# Prediction: reversing the rank-4 anisotropy

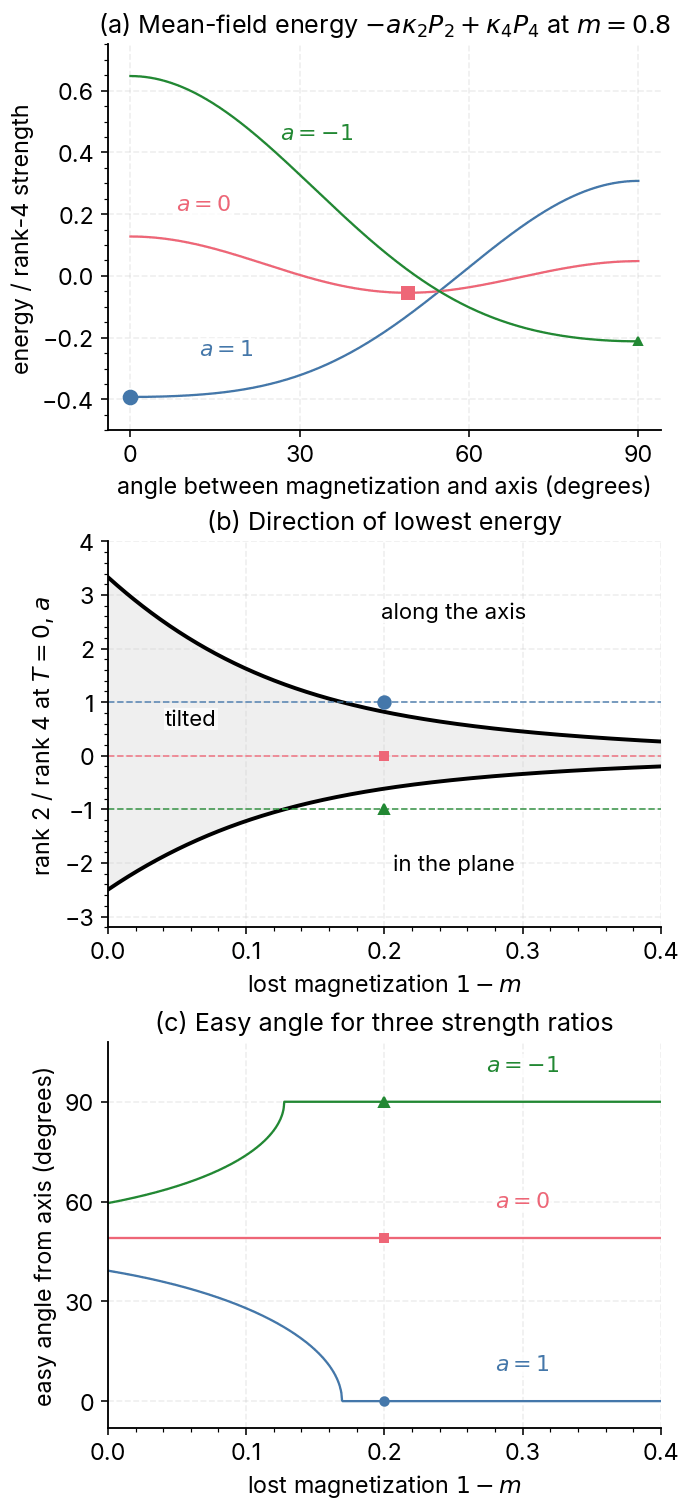

The curves describe a ferromagnet of classical spins in mean-field theory, with single-ion anisotropy weak compared with exchange. $P_2$ and $P_4$ are Legendre polynomials of the cosine of the angle; $\kappa_2$ and $\kappa_4$ are the fractions of each anisotropy that survive at reduced magnetization $m$. As drawn, each of three directions wins somewhere: axis, plane or a tilt between them.

**The change:** reverse the sign of the rank-4 term, keeping its size and the values of $a$.

**Panel (a).** The new energy at $a$ is minus the old energy at $-a$. So mirror all the curves about zero energy and exchange blue and green. The salmon minimum becomes a barrier, and the tilted direction no longer wins anywhere. The contest is now between the two ends of the angle axis.

At $a=0$, the mirrored salmon curve puts the axis about 0.08 below the plane. At $a=-1$, the mirrored blue curve puts it about 0.70 above. The difference is linear in $a$, so the two directions tie at

$$a\approx-\frac{0.08}{0.08+0.70}\approx-0.10.$$

**Panel (b).** One line of abrupt switching replaces the two borders of continuous rotation. Like those borders, it scales as $\kappa_4/\kappa_2$. At the markers' magnetization the upper border lies near 0.8, so the new line is that border divided by $-8$. Above it the axis is best; below it, the plane. The grey wedge, mirrored about $a=0$, becomes the region where both are local minima, so hysteresis is possible.

**Panel (c).** The curves for $a=1$ and $a=0$ lie flat at 0°, and the one for $a=-1$ lies flat at 90°. A magnet with $a=-0.2$ would behave differently: along the axis when cold, in the plane when warm. To find its equilibrium 90° jump, follow the upper border in (b) down to 1.6 and read the lost magnetization below that point.